Threshold voltage of a TiN/HfO₂/SiO₂/p-Si gate stack

THE PROBLEM

A long-channel transistor has a metal gate, a layer of HfO₂, an interlayer of SiO₂ and a uniformly doped p-type silicon substrate. The source and the substrate are grounded, and the drain voltage tends to zero. Find the gate voltage at which the silicon surface reaches threshold.

Given conditions:
Temperature T = 300 K
Acceptor density N_A = 10¹⁸ cm⁻³
Equivalent oxide thickness EOT = 1.0 nm

Compiled value:
Static relative permittivity of silicon at 300 K, κ_s = 11.7 (Ioffe Institute)

Assumed parameters of the model stack:
Intrinsic carrier density n_i = 10¹⁰ cm⁻³
Relative permittivity of SiO₂, also the reference for EOT, κ_ox = 3.9
Relative permittivity of HfO₂, κ_h = 20
SiO₂ interlayer thickness t_i = 0.5 nm
Gate offset Δ = Φ_M − Φ_i = 0.1 eV

Here Φ_M is the work function of the gate, and Φ_i is the energy from the silicon intrinsic level up to the vacuum level. The voltages found below belong to this model stack, because they rest on the assumed parameters.

Constants:
q = 1.602 × 10⁻¹⁹ C
k = 1.381 × 10⁻²³ J K⁻¹
ε₀ = 8.854 × 10⁻¹² C V⁻¹ m⁻¹

Tasks:
(a) Find the HfO₂ thickness and the oxide capacitance per area.
(b) Find the flat-band voltage.
(c) Derive the threshold voltage V_T and evaluate it.
(d) Find the change of V_T when thicker HfO₂ raises EOT by 0.1 nm.
(e) Find the gate offset Δ that gives V_T = 0.40 V in the original stack.
(f) Find the change of V_T when N_A doubles and Δ stays fixed.

PREMISES AND SIGNS

The stack is ideal: the oxides and their interfaces hold no charge and no dipoles, and the metal has no internal potential drop. The acceptors are fully ionized. Electrons and holes obey Boltzmann statistics and share one Fermi level in the silicon. The potential varies with depth alone.

Depth x runs from the silicon surface into the substrate. The potential ψ(x) is measured from the neutral bulk, so ψ → 0 deep in the silicon, and its surface value is ψ_s. The field E = −dψ/dx is positive when it points into the substrate. The symbol q is the positive elementary charge, and ε_s = κ_s ε₀.

Threshold is defined by ψ_s = 2φ_F, where qφ_F is the depth of the bulk Fermi level below the intrinsic level.

STEP 1. TURN TWO OXIDES INTO ONE CAPACITANCE

Pause and predict: which quantity is the same in both oxide layers, the field or the displacement?

It is the displacement D. No charge lies in the oxides or at their interface, so Gauss's law keeps D constant. With t_h for the HfO₂ thickness, the voltage across the two layers is

V_ox = D t_i/(κ_ox ε₀) + D t_h/(κ_h ε₀).

Define EOT as the thickness of a single layer of permittivity κ_ox that has the same voltage at the same D:

EOT = t_i + t_h κ_ox/κ_h
C_ox = D/V_ox = κ_ox ε₀/EOT.

Solve the first line for the HfO₂ thickness:

t_h = (EOT − t_i) κ_h/κ_ox
= (1.0 nm − 0.5 nm) × 20/3.9
= 2.56 nm.

The capacitance per area is

C_ox = 3.9 × (8.854 × 10⁻¹² C V⁻¹ m⁻¹)/(1.0 × 10⁻⁹ m)
= 0.0345 C V⁻¹ m⁻².

Since 1 C V⁻¹ is 1 F, this is also the value in F m⁻². Task (a) is complete.

STEP 2. LOCATE THE FERMI LEVEL

Let p₀ and n₀ be the hole and electron densities in the neutral bulk. By the definition of φ_F,

p₀ = n_i exp(qφ_F/kT)
n₀ = n_i exp(−qφ_F/kT).

Bulk neutrality requires p₀ − n₀ = N_A.

Pause and predict: does neutrality give φ_F = (kT/q) ln(N_A/n_i) exactly, or with a small correction?

There is a correction, and it can be bounded. Put r = N_A/n_i. Neutrality reads 2 sinh(qφ_F/kT) = r, whose solution is

φ_F = (kT/q) ln{[r + √(r² + 4)]/2}.

Because √(r² + 4) < r + 2/r, the argument of the logarithm is below r + 1/r. Since ln(1 + 1/r²) < 1/r², replacing it by r lowers φ_F by less than (kT/q)/r². For the present data this bound is 2.6 × 10⁻¹⁸ V. The solution therefore uses

φ_F = (kT/q) ln(N_A/n_i).

The thermal voltage is kT/q = 0.02585 V, and the logarithm is 18.42. Hence

φ_F = 0.02585 V × 18.42 = 0.476 V.

STEP 3. FIND THE FLAT-BAND VOLTAGE

The applied voltage V_G is the difference of the Fermi levels of bulk silicon and gate, divided by q. Each Fermi level lies one work function below its local vacuum level. Let Φ_S be the work function of the doped silicon. The electrostatic potential drop from gate to bulk is then

V_G − (Φ_M − Φ_S)/q.

The same drop is the sum of the oxide voltage and the surface potential, so

V_G = (Φ_M − Φ_S)/q + V_ox + ψ_s.

At flat band both V_ox and ψ_s vanish. This identifies V_FB = (Φ_M − Φ_S)/q.

Pause and predict: does p-type doping raise or lower the silicon work function relative to Φ_i?

It raises it. The Fermi level lies qφ_F below the intrinsic level and is that much farther from the vacuum level:

Φ_S = Φ_i + qφ_F
V_FB = Δ/q − φ_F
= 0.100 V − 0.476 V
= -0.376 V.

Task (b) is complete. What remains is the oxide voltage at threshold, which needs the field at the silicon surface.

STEP 4. INTEGRATE POISSON'S EQUATION ONCE

At potential ψ the Boltzmann densities are

p = p₀ exp(−qψ/kT)
n = n₀ exp(qψ/kT).

The charge density is ρ = q(p − n − N_A), and Poisson's equation is d²ψ/dx² = −ρ/ε_s.

Pause and predict: what factor turns the left side into a complete derivative?

The factor is dψ/dx. Multiplication gives

d(E²/2)/dx = −(ρ/ε_s) dψ/dx.

Integrate from the bulk, where E = 0 and ψ = 0, to a point with potential ψ:

ε_s E²/2 = q ∫₀^ψ (N_A + n − p) dψ′.

The three terms integrate separately. The acceptors give qN_Aψ, the electrons give kT(n − n₀), and the holes give kT(p − p₀). Thus

ε_s E²/2 = qN_Aψ + kT[(n + p) − (n₀ + p₀)].

Each term is an energy per volume: qN_Aψ has the unit C m⁻³ V, which is J m⁻³.

For ψ > 0 the integrand is positive, because n > n₀ and p < p₀. The field therefore cannot vanish between the bulk and the surface. Since ψ falls from 2φ_F at the surface to zero in the bulk, E is positive throughout.

STEP 5. APPLY THE THRESHOLD CONDITION

Pause and predict: set ψ_s = 2φ_F in the two Boltzmann densities. What happens to the square bracket?

The two carrier densities trade places:

n_s = n₀ exp(2qφ_F/kT) = p₀
p_s = p₀ exp(−2qφ_F/kT) = n₀.

Their sum at the surface equals their sum in the bulk, so the bracket is zero. What remains is

ε_s E_s²/2 = 2qN_Aφ_F
D = ε_s E_s = √(4qε_s N_A φ_F).

No charge lies at the interface between silicon and SiO₂, so this is also the displacement in the oxides. The silicon holds the opposite charge per area, Q_s = −D. This charge includes the electrons already present at threshold.

Insert V_ox = D/C_ox and ψ_s = 2φ_F into the voltage balance of Step 3:

V_T = V_FB + 2φ_F + √(4qε_s N_A φ_F)/C_ox.

This is the threshold voltage of the ideal stack.

STEP 6. PUT IN THE NUMBERS

First convert the doping to N_A = 1.0 × 10²⁴ m⁻³. The silicon permittivity is

ε_s = 11.7 × 8.854 × 10⁻¹² C V⁻¹ m⁻¹
= 1.036 × 10⁻¹⁰ C V⁻¹ m⁻¹.

The square of the displacement is

D² = 4 × (1.602 × 10⁻¹⁹ C) × (1.036 × 10⁻¹⁰ C V⁻¹ m⁻¹) × (1.0 × 10²⁴ m⁻³) × (0.4762 V)
= 3.16 × 10⁻⁵ C² m⁻⁴.

Its positive root is D = 0.00562 C m⁻². The oxide voltage follows:

V_ox = (0.00562 C m⁻²)/(0.0345 C V⁻¹ m⁻²)
= 0.163 V.

Pause and predict: how does this voltage divide between the two oxides?

Each layer takes the share of V_ox that it contributes to EOT. The SiO₂ takes 0.081 V and the HfO₂ takes 0.081 V.

Now add the three parts of the threshold voltage:

V_T = (-0.376 V) + (0.952 V) + (0.163 V)
= 0.739 V.

Task (c) is complete.

STEP 7. CHECK THE CHARGE WITH A SIMPLER PICTURE

Replace the silicon charge by a block of bare acceptors that reaches to depth W, with neutral silicon below it. The field falls linearly from qN_A W/ε_s at the surface to zero at W. The area under this line is the surface potential:

2φ_F = qN_A W²/(2ε_s)
W = √[4ε_s φ_F/(qN_A)] = 35.1 nm.

Pause and predict: will the block charge qN_A W be larger than, smaller than or equal to the D of Step 5?

It is equal, since qN_A W = √(4qε_s N_A φ_F). The block contains no electrons and has a sharp edge, yet it gives the same total charge. The reason lies in the bracket of Step 4. With the Boltzmann densities,

n + p = 2n_i cosh[q(ψ − φ_F)/kT].

This sum returns to its bulk value at ψ = 2φ_F. Between 0 and 2φ_F the bracket is negative, and the block picture gives too large a field. Above 2φ_F it is positive, and the block picture gives too small a field.

The two curves cross at ψ_s = 2φ_F, where the block picture gives the exact field. They show the surface field E_s against the surface potential ψ_s for the Boltzmann densities and for the block of bare acceptors, with N_A = 10¹⁸ cm⁻³ and T = 300 K. Below the crossing the block field is slightly too large, and above it the Boltzmann field climbs away as the electrons multiply.

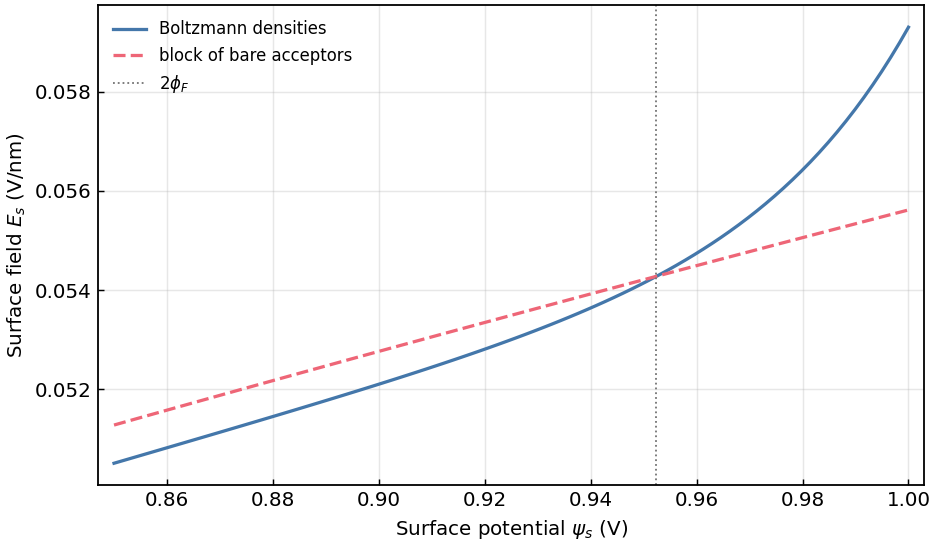

STEP 8. CHANGE THE OXIDE

Pause and predict: which of the three parts of V_T depends on EOT?

The last part does, and it is proportional to EOT because D is set by the silicon. For a change δ of EOT,

ΔV_T = V_ox δ/EOT
= 0.163 V × (0.1 nm)/(1.0 nm)
= 16.3 mV.

By the definition of EOT, this change requires an extra HfO₂ thickness of δκ_h/κ_ox = 0.513 nm. Task (d) is complete.

STEP 9. CHOOSE THE GATE OFFSET

Substitute the flat-band voltage of Step 3 into the formula for V_T:

V_T = Δ/q + φ_F + V_ox.

At fixed doping and EOT, V_T shifts by 1 V when Δ shifts by 1 eV. The target voltage V* = 0.40 V therefore needs

Δ* = Δ + q(V* − V_T)
= 0.1 eV + (-0.339 eV)
= -0.239 eV.

The negative sign means that Φ_M must be smaller than Φ_i. With the vacuum levels aligned, the gate Fermi level then lies above the silicon intrinsic level. Task (e) is complete.

STEP 10. DOUBLE THE DOPING

Pause and predict: the formula of Step 5 contains 2φ_F. Does V_T therefore gain twice the increase of φ_F, apart from the oxide voltage?

It gains the increase once. The gate offset Δ is fixed, so V_FB falls by the same amount that φ_F rises. Doubling N_A gives

φ_F′ = φ_F + (kT/q) ln 2 = 0.494 V.

The oxide voltage grows with the square root of the product N_A φ_F:

V_ox′ = V_ox √(2φ_F′/φ_F) = 0.235 V.

The total change is

ΔV_T = (φ_F′ − φ_F) + (V_ox′ − V_ox)
= 17.9 mV + 71.7 mV
= 89.7 mV.

The oxide voltage supplies the larger part of this increase. Task (f) is complete.

ANSWERS

(a) t_h = 2.56 nm and C_ox = 0.0345 F m⁻²
(b) V_FB = -0.376 V
(c) V_T = V_FB + 2φ_F + √(4qε_s N_A φ_F)/C_ox = 0.739 V
(d) ΔV_T = 16.3 mV
(e) Δ* = -0.239 eV
(f) ΔV_T = 89.7 mV